\textbf{Student:} These data are made for the exercise, as molecular dynamics would give them: Ar$^+$ impacts on a fluorocarbon-covered silicon nitride cell, $N=500$ at each of three energies $E$. An event is the emission of one fragment containing $m\ge 1$ nitride atoms, silicon or nitrogen, and $n_m$ counts the events of size $m$. None has $m>4$.

\begin{center}
\begin{tabular}{ccccc}
$E$ (eV) & $n_1$ & $n_2$ & $n_3$ & $n_4$ \\
\hline
100 & 40 & 15 & 6 & 2 \\
225 & 78 & 38 & 17 & 7 \\
400 & 99 & 55 & 27 & 13
\end{tabular}
\end{center}

The yield $Y$ is the mean number of nitride atoms removed per impact. Above a threshold $E_{\mathrm{th}}$ I assume the model
\begin{equation}
Y=A(x-x_0),\qquad x=\sqrt{E/\mathrm{eV}},\qquad E_{\mathrm{th}}=x_0^2\ \mathrm{eV},
\label{eq:model}
\end{equation}
and I want $A$ and $E_{\mathrm{th}}$ with their errors. I count about $NY$ atoms, so isn't the relative error of each yield $1/\sqrt{NY}$?

\textbf{Lecturer:} That treats each atom as a separate Poisson event, but your atoms leave in groups. Take three premises. All impacts are independent, each starting from its own thermal copy of the same prepared cell. The number $K$ of events in an impact is Poisson distributed with mean $\lambda$. The event sizes are independent of one another and of $K$, and at each energy share one distribution, whose averages I write $\langle\cdot\rangle$.

At fixed $K$, the number $X$ of atoms removed has mean $K\langle m\rangle$ and variance $K(\langle m^2\rangle-\langle m\rangle^2)$. Hence $Y=\lambda\langle m\rangle$, and the law of total variance gives
\begin{equation}
\mathrm{Var}\,X=\lambda\left(\langle m^2\rangle-\langle m\rangle^2\right)+\langle m\rangle^2\,\mathrm{Var}\,K=\lambda\langle m^2\rangle,
\label{eq:var}
\end{equation}
where the last step uses the Poisson property $\mathrm{Var}\,K=\lambda$. The average of $N$ impacts has variance $\sigma^2=\lambda\langle m^2\rangle/N$. Eliminating $\lambda$,
\begin{equation}
\frac{\sigma}{Y}=\sqrt{\frac{\langle m^2\rangle}{\langle m\rangle NY}}=\sqrt{\frac{F}{NY}},\qquad F=\frac{\langle m^2\rangle}{\langle m\rangle}.
\label{eq:rel}
\end{equation}

\textbf{Student:} But if all fragments have the same size, the sizes add no noise. Doesn't my formula return?

\textbf{Lecturer:} Then $F=m$, and the relative error is one over the square root of the expected number of events, $NY/m$. In general $F-1=\langle m(m-1)\rangle/\langle m\rangle$, which is positive as soon as events with $m\ge2$ have nonzero probability. Cluster emission raises the error above $1/\sqrt{NY}$.

\textbf{Student:} Whatever the statistics of the events?

\textbf{Lecturer:} No, under the Poisson premise. If every impact emitted one fragment of a fixed size, both terms in the middle of Eq.~\eqref{eq:var} would vanish. Keeping the premise, replace the averages by those of your counts:
\begin{equation}
\lambda\simeq\frac{\sum_m n_m}{N},\qquad Y\simeq\frac{\sum_m m\,n_m}{N},\qquad \sigma^2\simeq\frac{\sum_m m^2n_m}{N^2}.
\end{equation}
From here on the symbols denote these estimates.

\begin{center}
\begin{tabular}{cccccc}
$E$ (eV) & $\lambda$ & $Y$ & $F$ & $\sigma/Y$ (\%) & $1/\sqrt{NY}$ (\%) \\
\hline
100 & 0.126 & 0.192 & 1.94 & 14.2 & 10.2 \\
225 & 0.280 & 0.466 & 2.12 & 9.5 & 6.6 \\
400 & 0.388 & 0.684 & 2.25 & 8.1 & 5.4
\end{tabular}
\end{center}

\textbf{Student:} I have no run at the threshold. How do these errors reach it?

\textbf{Lecturer:} Through the fit of Eq.~\eqref{eq:model}. Label the energies by $i$ and minimise $\chi^2=\sum_i w_i[Y_i-A(x_i-x_0)]^2$, treating the weights $w_i=1/\sigma_i^2$ as fixed. With $W=\sum_i w_i$, weighted means $\bar x$ and $\bar Y$, and $D=\sum_i w_i(x_i-\bar x)^2$, the minimum lies at
\begin{equation}
A=\frac{1}{D}\sum_i w_i(x_i-\bar x)Y_i,\qquad x_0=\bar x-\frac{\bar Y}{A}.
\end{equation}
Both $\bar Y$ and $A$ are linear in the independent $Y_i$. Their variances are therefore $1/W$ and $1/D$, and their covariance is $\sum_i w_i(x_i-\bar x)/(WD)=0$. To first order in the fluctuations,
\begin{equation}
\delta x_0=-\frac{\delta\bar Y}{A}+(\bar x-x_0)\frac{\delta A}{A}.
\end{equation}
Since $\delta E_{\mathrm{th}}=2x_0\,\delta x_0$ eV, the standard error of the threshold is, to that order,
\begin{equation}
\sigma_{\mathrm{th}}=\frac{2x_0}{A}\sqrt{\frac{1}{W}+\frac{(\bar x-x_0)^2}{D}}\ \mathrm{eV}.
\label{eq:th}
\end{equation}
Your data give $\bar x=12.7$ and $x_0=6.11$, and the parameters of the model are
\begin{equation}
A=0.0503\pm 0.0058,\qquad E_{\mathrm{th}}=(37.4\pm 10.6)\ \mathrm{eV}.
\end{equation}
The second term under the root, the slope error carried over the extrapolation, supplies 76\% of the threshold variance.

The extrapolation behind Eq.~\eqref{eq:th} is drawn in the figure: your three yields for $N=500$ against $x$, with the fitted line continued through $Y=0$ and a curve on either side at one standard error, $\sqrt{1/W+(x-\bar x)^2/D}$. The band between these curves is narrowest at $\bar x=12.7$ and widens towards $x_0=6.11$, where the line reaches zero. Its half-width there, divided by the slope $A$, is to first order the standard error of $x_0$, namely 0.87.

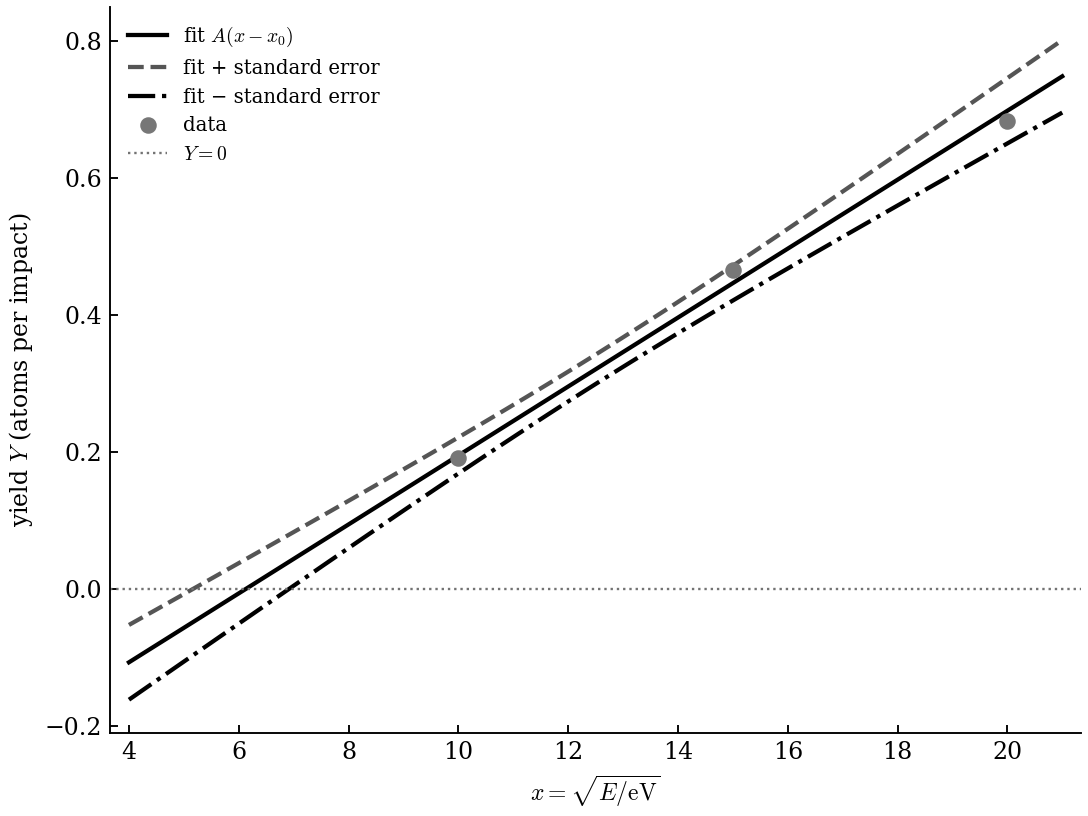

\textbf{Student:} The minimum is just $\chi^2=0.27$. Doesn't that show your error bars are too wide?

\textbf{Lecturer:} Three points and two parameters leave one degree of freedom. If the errors are taken as Gaussian, a value this small or smaller has probability $\mathrm{erf}\sqrt{\chi^2/2}$, here 39\%, so it gives no ground to reject them.

\textbf{Student:} Yet with my variances $Y_i/N$ I get $(37.2\pm 7.5)$ eV. The threshold moves by less than a tenth of your error. Why bother?

\textbf{Lecturer:} A factor $F$ common to all energies cancels from the fitted parameters but multiplies their errors by $\sqrt F$. Your three factors agree to within a fifth, so the threshold hardly moves, while its standard error is 1.41 times what you quote.

\textbf{Student:} Then what would a standard error of 5 eV cost?

\textbf{Lecturer:} At fixed event rates and size distributions, Eq.~\eqref{eq:rel} makes $W$ and $D$ proportional to $N$, so Eq.~\eqref{eq:th} falls as $N^{-1/2}$. Rounded up to the next hundred, you need 2300 impacts at each energy, where counting atoms as independent would have suggested 1200.